# Colonnetti's theorem: internal stress under external load

## Question

A linear elastic body contains a self-equilibrated internal stress and is then loaded by fixed surface tractions.

(a) Show by virtual work that the elastic energy has no cross term between the internal and the load-induced fields, and find the interaction energy.

(b) Derive both results again from the minimum of the potential energy.

(c) State what each route assumes.

(d) Check the results on two bars in parallel.

(e) Apply them to a tetragonal interstitial in a cubic semiconductor under uniaxial stress.

## Conventions

Strains are small, tension is positive, and $A:B=A_{ij}B_{ij}$. The body has volume $V$, surface $S$ and outward normal $n$. For a displacement $u$ the total strain is $\varepsilon[u]=\tfrac12(\nabla u+\nabla u^{T})$. It is the sum of an elastic strain $\eta$ and a prescribed eigenstrain $\varepsilon^*(x)$, the strain that a free volume element would take up without stress. Hence

$$\sigma=C:\eta=C:(\varepsilon[u]-\varepsilon^*),\qquad U=\tfrac12\int_V\eta:C:\eta\,dV .$$

The stiffness $C$ has the symmetries $C_{ijkl}=C_{jikl}=C_{klij}$. It may vary with position, but it is the same with and without load and with and without eigenstrain.

The tractions $t$ keep their values while the surface moves, and their total force and moment vanish. There are no body forces. The loading device then has the potential energy

$$W=-\oint_S t\cdot u\,dS ,$$

and the potential energy of body and device together is $\Pi=U+W$.

Two states are superposed:

- **Internal state (i):** eigenstrain $\varepsilon^*$, no load. Here $\nabla\cdot\sigma^i=0$ in $V$, $\sigma^i n=0$ on $S$, and $\varepsilon[u^i]=\eta^i+\varepsilon^*$.
- **External state (e):** load $t$, no eigenstrain. Here $\nabla\cdot\sigma^e=0$ in $V$, $\sigma^e n=t$ on $S$, and $\varepsilon[u^e]=\eta^e$.

Their elastic energies are $U_{int}$ and $U_{ext}$. The interaction energy $E_{int}$ is $\Pi$ with both causes present, minus $\Pi$ with the eigenstrain alone, minus $\Pi$ with the load alone.

## (a) First derivation: virtual work

**Step 1: elastic energy.** By linearity the elastic strain is $\eta^i+\eta^e$. The symmetry of $C$ makes the two mixed products equal, so

$$U=U_{int}+U_{ext}+\int_V\sigma^i:\eta^e\,dV .$$

The strain $\eta^e$ derives from the displacement $u^e$. Since $\sigma^i$ is symmetric, the divergence theorem gives

$$\int_V\sigma^i:\varepsilon[u^e]\,dV=\oint_S u^e\cdot\sigma^i n\,dS-\int_V u^e\cdot(\nabla\cdot\sigma^i)\,dV=0 .$$

The surface term vanishes because state (i) is free of traction, the volume term because it is in equilibrium. Therefore

$$\boxed{U=U_{int}+U_{ext}}$$

**Step 2: loading device.** The device acts on the displacement $u^e+u^i$. For the first part, the divergence theorem applied to $\sigma^e$ gives

$$\oint_S t\cdot u^e\,dS=\int_V\sigma^e:\eta^e\,dV=2U_{ext}.$$

For the second part it gives

$$\oint_S t\cdot u^i\,dS=\int_V\sigma^e:\varepsilon[u^i]\,dV=\int_V\sigma^e:\eta^i\,dV+\int_V\sigma^e:\varepsilon^*\,dV .$$

By the symmetry of $C$, $\sigma^e:\eta^i=\sigma^i:\eta^e$, whose integral vanished in Step 1. Thus

$$W=-2U_{ext}-\int_V\sigma^e:\varepsilon^*\,dV .$$

**Step 3: sum.** Adding $U$ and $W$,

$$\Pi=U_{int}-U_{ext}-\int_V\sigma^e:\varepsilon^*\,dV .$$

The eigenstrain alone gives $\Pi=U_{int}$, and the load alone gives $\Pi=-U_{ext}$. Subtracting both leaves

$$\boxed{E_{int}=-\int_V\sigma^e:\varepsilon^*\,dV}$$

This term came from $W$: under fixed tractions the interaction energy is carried by the loading device.

## (b) Second derivation: derivatives of the minimum energy

**Step 1: two parameters.** Scale the eigenstrain by $\lambda$ and the load by $\mu$:

$$\Pi(u;\lambda,\mu)=\tfrac12\int_V(\varepsilon[u]-\lambda\varepsilon^*):C:(\varepsilon[u]-\lambda\varepsilon^*)\,dV-\mu\oint_S t\cdot u\,dS .$$

Let $C$ be positive definite and let a minimiser exist. At the minimum, every admissible variation $v$ satisfies

$$\int_V\sigma:\varepsilon[v]\,dV=\mu\oint_S t\cdot v\,dS,\qquad \sigma=C:(\varepsilon[u]-\lambda\varepsilon^*) .$$

This is the weak form of equilibrium under the traction $\mu t$. It is linear in $u$, $\lambda$ and $\mu$, and its solution is unique up to a rigid motion, which changes neither $\sigma$ nor the work of the balanced load. Hence $u=\lambda u^i+\mu u^e$ and $\sigma=\lambda\sigma^i+\mu\sigma^e$.

**Step 2: derivatives.** Let $F(\lambda,\mu)$ be the minimum value. A change of parameter also shifts the minimiser, but $\Pi$ is stationary there, so the explicit dependence alone contributes:

$$\frac{\partial F}{\partial\lambda}=-\int_V\sigma:\varepsilon^*\,dV,\qquad
\frac{\partial F}{\partial\mu}=-\oint_S t\cdot u\,dS .$$

**Step 3: integration.** For $\lambda=0$ the minimiser is $\mu u^e$, so $F(0,\mu)=\mu^2F(0,1)$. Inserting $\sigma=\lambda\sigma^i+\mu\sigma^e$ and integrating from $0$ to $\lambda$,

$$F=\mu^2F(0,1)-\frac{\lambda^2}{2}\int_V\sigma^i:\varepsilon^*\,dV-\lambda\mu\int_V\sigma^e:\varepsilon^*\,dV .$$

The coefficient of $\lambda\mu$ is the interaction energy found in (a).

**Step 4: separation of body and device.** The device energy follows from the second derivative formula:

$$W=\mu\frac{\partial F}{\partial\mu}=2\mu^2F(0,1)-\lambda\mu\int_V\sigma^e:\varepsilon^*\,dV .$$

Subtraction gives the elastic energy,

$$U=F-W=-\mu^2F(0,1)-\frac{\lambda^2}{2}\int_V\sigma^i:\varepsilon^*\,dV .$$

The mixed term has cancelled. The choices $(\lambda,\mu)=(0,1)$ and $(1,0)$ identify $U_{ext}=-F(0,1)$ and $U_{int}=-\tfrac12\int_V\sigma^i:\varepsilon^*\,dV$. At $\lambda=\mu=1$ this is $U=U_{int}+U_{ext}$.

## (c) What each route assumes

Both routes use small strains, linear elasticity, a symmetric $C$ unaffected by load or eigenstrain, an eigenstrain unaffected by the load, and fixed balanced tractions.

| Route | Further premises | Where they enter |
|---|---|---|
| Virtual work | Both equilibrium states exist; the fields are regular enough for the divergence theorem | Conversion of volume integrals to surface integrals |
| Minimum energy | $C$ is positive definite; a minimiser exists | Uniqueness of the stress and differentiation of the minimum value |

The first route does not use positive definiteness. The second works with the weak form of equilibrium and does not convert volume integrals to surface integrals.

## (d) Check on two bars

Two bars with stiffnesses $k_1,k_2$ connect a fixed plate to a plate that moves by $x$ along the bars. Their stress-free elongations are $d_1,d_2$, and a fixed force $f$ pulls the moving plate. Force balance, $k_1(x-d_1)+k_2(x-d_2)=f$, gives

$$x=\frac{f+k_1d_1+k_2d_2}{k_1+k_2}.$$

Inserting this in $U=\tfrac12k_1(x-d_1)^2+\tfrac12k_2(x-d_2)^2$ yields

$$U=\frac{f^2}{2(k_1+k_2)}+\frac{k_1k_2(d_1-d_2)^2}{2(k_1+k_2)} .$$

No product of $f$ with $d_1$ or $d_2$ remains. Such products occur in $-fx$, where they add up to

$$E_{int}=-\frac{f(k_1d_1+k_2d_2)}{k_1+k_2}=-(f_1d_1+f_2d_2),\qquad f_j=\frac{k_jf}{k_1+k_2}.$$

Here $f_j$ is the force in bar $j$ due to the load alone, so this is the discrete form of the boxed interaction energy.

## (e) Tetragonal interstitial in a semiconductor

**Model.** A cube of edge 20 nm, cut along the crystal axes of a homogeneous cubic semiconductor, holds one interstitial at its centre. The defect is represented by an eigenstrain whose volume integral is

$$Q=\int_V\varepsilon^*\,dV=\mathrm{diag}(Q_a,Q_a,Q_c)$$

when its tetragonal axis is [001]. The assumed values are $Q_a=$ −0.002 nm³ and $Q_c=$ 0.016 nm³. The eigenstrains of the [100] and [010] orientations follow by rotating the defect about the cube's centre. These rotations leave the cube and its stiffness unchanged, so $U_{int}$ is the same for all three orientations.

**Orientation dependence.** Tractions of a uniform uniaxial stress $\sigma$ along the unit vector $m$ produce $\sigma^e_{ij}=\sigma m_im_j$ throughout the homogeneous cube. With $\theta$ the angle between $m$ and the tetragonal axis,

$$E_{int}=-\sigma\left[Q_a+(Q_c-Q_a)\cos^2\theta\right].$$

For a tension of 1 GPa along [001] the model gives:

| Tetragonal axis | $\cos^2\theta$ | $E_{int}$ (eV) |
|---|---|---|
| [100] | 0 | 0.0125 |
| [010] | 0 | 0.0125 |
| [001] | 1 | −0.0999 |

The [001] orientation lies lower by $\sigma(Q_c-Q_a)=$ 0.112 eV. Compression of equal magnitude reverses the order. For stress along [111], $\cos^2\theta=1/3$ for each axis, and all three orientations have $E_{int}=-\sigma(2Q_a+Q_c)/3$, which is −0.0250 eV at the same tension.

The [001] orientation has the lowest energy until the tension, turned from [001] towards [110], reaches [111] at 54.7°; beyond this crossing the [100] and [010] orientations, which share one curve, lie lower. Plotted is $E_{int}$ against the angle between the tension and [001], with $\sigma=$ 1 GPa, $Q_a=$ −0.002 nm³ and $Q_c=$ 0.016 nm³ held fixed.

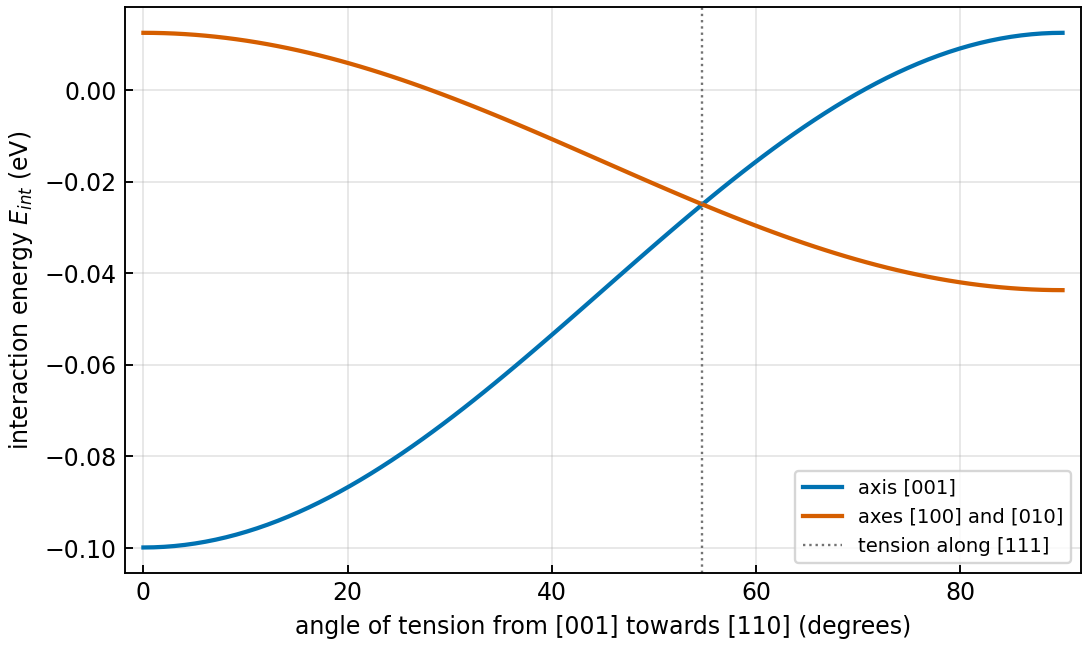

**Same energy from the strain.** Define the elastic dipole $P=C:Q$. The symmetry of $C$ gives $\sigma^e:Q=P:\varepsilon^e$, where $\varepsilon^e=\varepsilon[u^e]$. For the [001] defect,

$$P_a=(C_{11}+C_{12})Q_a+C_{12}Q_c,\qquad P_c=2C_{12}Q_a+C_{11}Q_c ,$$

and tension along [001] produces

$$\varepsilon^e_{zz}=\frac{(C_{11}+C_{12})\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad
\varepsilon^e_{xx}=\varepsilon^e_{yy}=-\frac{C_{12}\sigma}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

With assumed stiffnesses $C_{11}=$ 160 GPa and $C_{12}=$ 60 GPa, the dipole components are $P_a=$ 3.25 eV and $P_c=$ 14.5 eV. Then $-(2P_a\varepsilon^e_{xx}+P_c\varepsilon^e_{zz})=$ −0.0999 eV, in agreement with the table. The forms $-\sigma^e:Q$ and $-P:\varepsilon^e$ are two expressions for one energy and must not be added.

**Energy account.** The load alone stores $U_{ext}=\tfrac12\sigma\varepsilon^e_{zz}L^3=$ 196 eV in the cube, for every defect orientation. By Step 2 of (a), the [001] defect changes the mean distance between the loaded faces by

$$\Delta L=\frac{Q_c}{L^2},$$

which is 4.00 × 10⁻⁵ nm. The force $\sigma L^2$ acting through $\Delta L$ lowers the device energy by $\sigma Q_c$.

If the defect turns from [100] to [001] under the fixed load, $U_{int}$ and $U_{ext}$ have the same values before and after. The whole decrease of $\Pi$, $\sigma(Q_c-Q_a)$, is a decrease of the device's potential energy.